# Multi-hit limit on solubility contrast

## 1. Premises and conventions

A film contains metal-oxide clusters. Each cluster receives the same dose $D$, an energy per area. Development sorts clusters into two classes, soluble and insoluble.

- **P1, rate.** While the dose rises from $D$ to $D+dD$, a cluster undergoes one activation with probability $\kappa\,dD+o(dD)$ and more than one with probability $o(dD)$. The constant $\kappa>0$ has the unit of inverse dose.
- **P2, independence.** These probabilities do not depend on how many activations the cluster has already had. Depletion of surface sites is thereby excluded.
- **P3, threshold.** A cluster is insoluble if its number of activations $N$ is at least $m$, with $m$ a positive integer. Otherwise it is soluble.
- **P4, uniformity.** All clusters share the same $\kappa$ and $m$. Section 8 relaxes this for $\kappa$.

Conventions:

- $x=\kappa D$ is the scaled dose.
- $f_m(x)=P(N\ge m)$ is the expected insoluble fraction.
- Contrast is the slope against the natural logarithm of dose,
$$g_m=\frac{df_m}{d\ln D}.$$
- $\gamma_m$ is the largest value of $g_m$ over all $D>0$.

Since $\ln x=\ln D+\ln\kappa$ and $\kappa$ is constant, $d\ln x=d\ln D$. Hence $g_m=x\,df_m/dx$, and $\kappa$ sets the position of the curve on the $\ln D$ axis without changing its slope.

## 2. Distribution of the activation count

Let $p_k(x)=P(N=k)$. By P1 and P2, state $k$ is entered from $k-1$ and left towards $k+1$, each at unit rate in $x$:
$$\frac{dp_0}{dx}=-p_0,\qquad \frac{dp_k}{dx}=p_{k-1}-p_k\quad(k\ge1).$$

At zero dose no activation has occurred, so $p_0(0)=1$ and $p_k(0)=0$ for $k\ge1$.

Put $q_k=e^{x}p_k$. The product rule gives
$$\frac{dq_0}{dx}=0,\qquad \frac{dq_k}{dx}=e^x\left(p_k+p_{k-1}-p_k\right)=q_{k-1}.$$

The initial value gives $q_0=1$. If $q_{k-1}=x^{k-1}/(k-1)!$, integration from $0$ with $q_k(0)=0$ gives $q_k=x^k/k!$. By induction,
$$p_k(x)=e^{-x}\frac{x^k}{k!}.$$

This is the Poisson distribution. Its mean is
$$\sum_{k\ge1}k\,e^{-x}\frac{x^k}{k!}=x\,e^{-x}\sum_{k\ge1}\frac{x^{k-1}}{(k-1)!}=x.$$

The scaled dose is therefore the mean number of activations per cluster.

## 3. Insoluble fraction

By P3 the soluble clusters are those with $N=0,1,\dots,m-1$. Subtract their probability from one:
$$f_m(x)=1-e^{-x}\sum_{k=0}^{m-1}\frac{x^k}{k!}.$$

## 4. Slope against logarithmic dose

Differentiate the finite sum using the rate equations of section 2:
$$\frac{df_m}{dx}=-\sum_{k=0}^{m-1}\frac{dp_k}{dx}
=p_0-\sum_{k=1}^{m-1}\left(p_{k-1}-p_k\right).$$

The last sum telescopes to $p_0-p_{m-1}$. For $m=1$ it is empty and equals zero, which agrees with $p_0-p_0$. Thus
$$\frac{df_m}{dx}=p_{m-1}=e^{-x}\frac{x^{m-1}}{(m-1)!}.$$

The insoluble fraction grows at the rate at which clusters holding $m-1$ activations receive the next one. Multiplication by $x$ gives the contrast function
$$\boxed{g_m(x)=\frac{x^m e^{-x}}{(m-1)!}}$$

Integration of $df_m/dx$ from $f_m(0)=0$ gives an equivalent form of the fraction:
$$f_m(x)=\int_0^x\frac{y^{m-1}e^{-y}}{(m-1)!}\,dy.$$

## 5. Position and height of the maximum

For $x>0$ the function $g_m$ is positive, so its logarithm can be used:
$$\ln g_m=m\ln x-x-\ln (m-1)!,\qquad \frac{d\ln g_m}{d\ln x}=m-x.$$

The derivative is positive for $x<m$ and negative for $x>m$. So $g_m$ rises strictly up to $x=m$ and falls strictly beyond it. The point $x=m$ is the unique global maximum:
$$\boxed{D^*=\frac{m}{\kappa},\qquad \gamma_m=g_m(m)=\frac{m^m e^{-m}}{(m-1)!}}$$

At the steepest point the mean number of activations equals the required number.

## 6. Bounds and the limit of large $m$

**Rewriting.** With $(m-1)!=m!/m$, define
$$r_m=\ln m!-\left(m+\tfrac12\right)\ln m+m.$$
Then $m!=e^{r_m}\,m^{m+1/2}e^{-m}$. Substitution in $\gamma_m=m\,m^me^{-m}/m!$ gives
$$\gamma_m=\sqrt m\;e^{-r_m}.$$

**Difference of neighbours.** Since $\ln(m+1)!-\ln m!=\ln(m+1)$,
$$r_m-r_{m+1}=\left(m+\tfrac12\right)\ln\frac{m+1}{m}-1.$$

Set $z=1/(2m+1)$. Then $(1+z)/(1-z)=(m+1)/m$ and $m+\tfrac12=1/(2z)$. For $0<z<1$,
$$\ln\frac{1+z}{1-z}=2\sum_{j=0}^{\infty}\frac{z^{2j+1}}{2j+1}.$$

Multiplication by $1/(2z)$ turns the term $j=0$ into one, which cancels the $-1$:
$$r_m-r_{m+1}=\sum_{j=1}^{\infty}\frac{z^{2j}}{2j+1}.$$

**Two-sided estimate.** All terms are positive. Replacing each $1/(2j+1)$ by $1/3$ raises the sum, which becomes geometric:
$$0<r_m-r_{m+1}<\frac13\,\frac{z^2}{1-z^2}=\frac{1}{3\left[(2m+1)^2-1\right]}=\frac1{12}\left(\frac1m-\frac1{m+1}\right).$$

**Limit of $r_m$.** Stirling's formula states that $m!/\left(\sqrt{2\pi m}\,m^me^{-m}\right)\to1$ as $m\to\infty$. The logarithm of this ratio is $r_m-\tfrac12\ln 2\pi$, so $r_m\to\tfrac12\ln2\pi$.

Sum the two-sided estimate from $m$ to infinity. The right side telescopes:
$$0<r_m-\tfrac12\ln 2\pi<\frac1{12m}.$$

**Result.** Insert this in $\gamma_m=\sqrt m\,e^{-r_m}$:
$$\boxed{\sqrt{\frac{m}{2\pi}}\;e^{-1/(12m)}<\gamma_m<\sqrt{\frac{m}{2\pi}}}$$

Three consequences follow.

1. The ratio $\gamma_m/\sqrt{m/2\pi}$ tends to one.
2. The difference tends to zero as well. Since $1-e^{-a}<a$ for $a>0$,
$$0<\sqrt{\frac m{2\pi}}-\gamma_m<\frac{1}{12\sqrt{2\pi m}}.$$
3. $\gamma_m$ increases with $m$, because $\sqrt m$ increases and $r_m$ decreases.

The contrast itself has no finite limit: it grows as $\sqrt m$. The square-root law is an upper bound at every $m$ and the asymptote at large $m$.

## 7. Shape of the contrast peak

Measure the logarithmic distance from the steepest dose by $u=\ln(D/D^*)$, so that $x=me^u$. Then
$$g_m=\frac{m^me^{mu}e^{-me^u}}{(m-1)!}=\gamma_m\exp\left[-m\left(e^u-1-u\right)\right].$$

Set $u=t/\sqrt m$ with $t$ fixed. The expansion $e^u-1-u=u^2/2+O(u^3)$ gives
$$m\left(e^{t/\sqrt m}-1-\frac{t}{\sqrt m}\right)\to\frac{t^2}{2}\qquad(m\to\infty).$$

The normalised peak $g_m/\gamma_m$ thus tends to $e^{-t^2/2}$, a Gaussian in $\ln D$ with standard deviation $1/\sqrt m$. Height grows as $\sqrt m$ while width shrinks as $1/\sqrt m$. This matches the fixed area: $\int g_m\,d\ln D=f_m(\infty)-f_m(0)=1$.

The exchange of width for height at fixed area appears in the plot of $g_m$ against $D/D^*$, on a logarithmic dose axis, for thresholds $m=1$, 3, 9 and 30. As $m$ increases, the peak at $D=D^*$ becomes taller and narrower. The long tail towards low dose, pronounced at $m=1$, recedes and the peak becomes more symmetric.

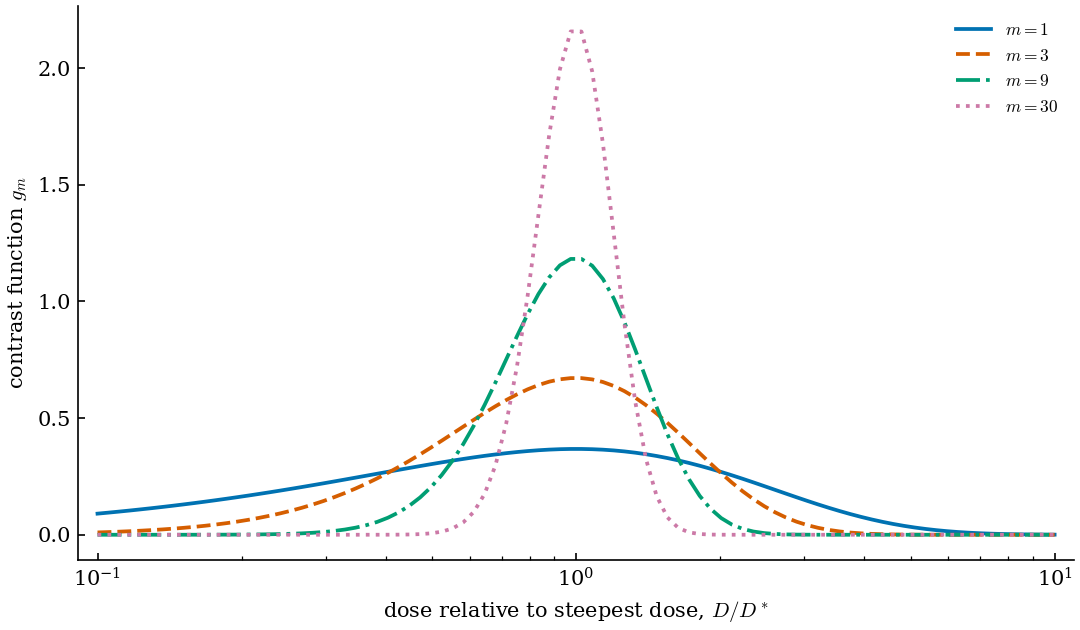

**Fraction at the steepest dose.** Integrate the slope from zero dose to $D^*$:
$$f_m(m)=\frac{\gamma_m}{\sqrt m}\int_{-\infty}^{0}\exp\left[-m\left(e^{t/\sqrt m}-1-\frac{t}{\sqrt m}\right)\right]dt.$$

The limit may be taken under the integral if an integrable bound independent of $m$ exists. Put $a=-t/\sqrt m\ge0$. For $0\le a<2$ the series of section 6 with $z=a/2$ gives $\ln[(2+a)/(2-a)]\ge a$, hence $e^{-a}\ge(2-a)/(2+a)$. For $a\ge2$ the right side is not positive, so the inequality holds there too. Therefore
$$e^{-a}-1+a\ge\frac{2-a}{2+a}-1+a=\frac{a^2}{2+a}.$$

Multiply by $m$ and use $m\ge1$:
$$m\left(e^{-a}-1+a\right)\ge\frac{t^2}{2+|t|/\sqrt m}\ge\frac{t^2}{2+|t|}.$$

The integrand is bounded by $\exp[-t^2/(2+|t|)]$, which is integrable. By dominated convergence and $\gamma_m/\sqrt m\to1/\sqrt{2\pi}$,
$$f_m(m)\to\frac1{\sqrt{2\pi}}\int_{-\infty}^0e^{-t^2/2}\,dt=\frac12.$$

For large $m$ the steepest point approaches the half-insoluble point.

## 8. What the bound limits

**Dose window.** Let the insoluble fraction rise from $f_1$ at dose $D_1$ to $f_2>f_1$ at dose $D_2$. Then
$$f_2-f_1=\int_{\ln D_1}^{\ln D_2}g_m\,d\ln D<\gamma_m\ln\frac{D_2}{D_1}.$$
The inequality is strict because $g_m$ reaches $\gamma_m$ at a single point. It follows that
$$\frac{D_2}{D_1}>\exp\left(\frac{f_2-f_1}{\gamma_m}\right).$$

**Required threshold.** A contrast $S$ at some dose needs $S\le\gamma_m<\sqrt{m/2\pi}$, hence
$$m>2\pi S^2.$$
Doubling $S$ multiplies this lower bound on the number of activations by four.

**Unequal clusters.** Let $\kappa$ vary between clusters with a normalised density $w(\kappa)$, while $m$ stays common. The mean insoluble fraction is $\int w(\kappa)f_m(\kappa D)\,d\kappa$. Because $g_m$ is bounded by $\gamma_m$, differentiation may be taken under the integral:
$$\frac{d\bar f}{d\ln D}=\int w(\kappa)\,g_m(\kappa D)\,d\kappa\le\gamma_m\int w(\kappa)\,d\kappa=\gamma_m.$$
A spread in $\kappa$ cannot raise the contrast above the value for equal clusters.

## 9. Numerical illustration: large tin-oxide nanoparticle

The model nanoparticle becomes insoluble after $m=$ 30 surface activations. Its activation coefficient is an assumed parameter, $\kappa=$ 0.06 m²/J. The doses below rest on this value; the contrasts and dose ratios do not, since $\kappa$ cancels from them.

**Steepest dose.** $D^*=m/\kappa=$ 500 J/m². The insoluble fraction there is $f_m(m)=$ 0.524.

**Contrast.**

| Quantity | Value |
|---|---|
| $\gamma_m=m^me^{-m}/(m-1)!$ | 2.179 |
| Upper bound $\sqrt{m/2\pi}$ | 2.185 |
| Lower bound $\sqrt{m/2\pi}\,e^{-1/(12m)}$ | 2.179 |
| One-hit value $\gamma_1=e^{-1}$ | 0.3679 |

The square-root law exceeds $\gamma_m$ by 0.28 percent. Requiring 30 activations instead of one multiplies the maximum contrast by 5.92. Per decade of dose, the slope is $\gamma_m\ln10=$ 5.02.

**Off the peak.** At $D/D^*=$ 0.8 the shape formula of section 7 gives a slope of 1.09.

**Dose window.** Take $f_1=$ 0.1 and $f_2=$ 0.9. Solving $f_m(x)=f_1$ and $f_m(x)=f_2$ gives $x_1=$ 23.2 and $x_2=$ 37.2. Division by $\kappa$ gives $D_1=$ 387 J/m² and $D_2=$ 620 J/m².

The dose ratio is $D_2/D_1=$ 1.60. It lies above the lower bound $\exp[(f_2-f_1)/\gamma_m]=$ 1.44, as section 8 requires.

For this model nanoparticle the maximum solubility contrast is therefore $\gamma_m=$ 2.18 per unit of $\ln D$.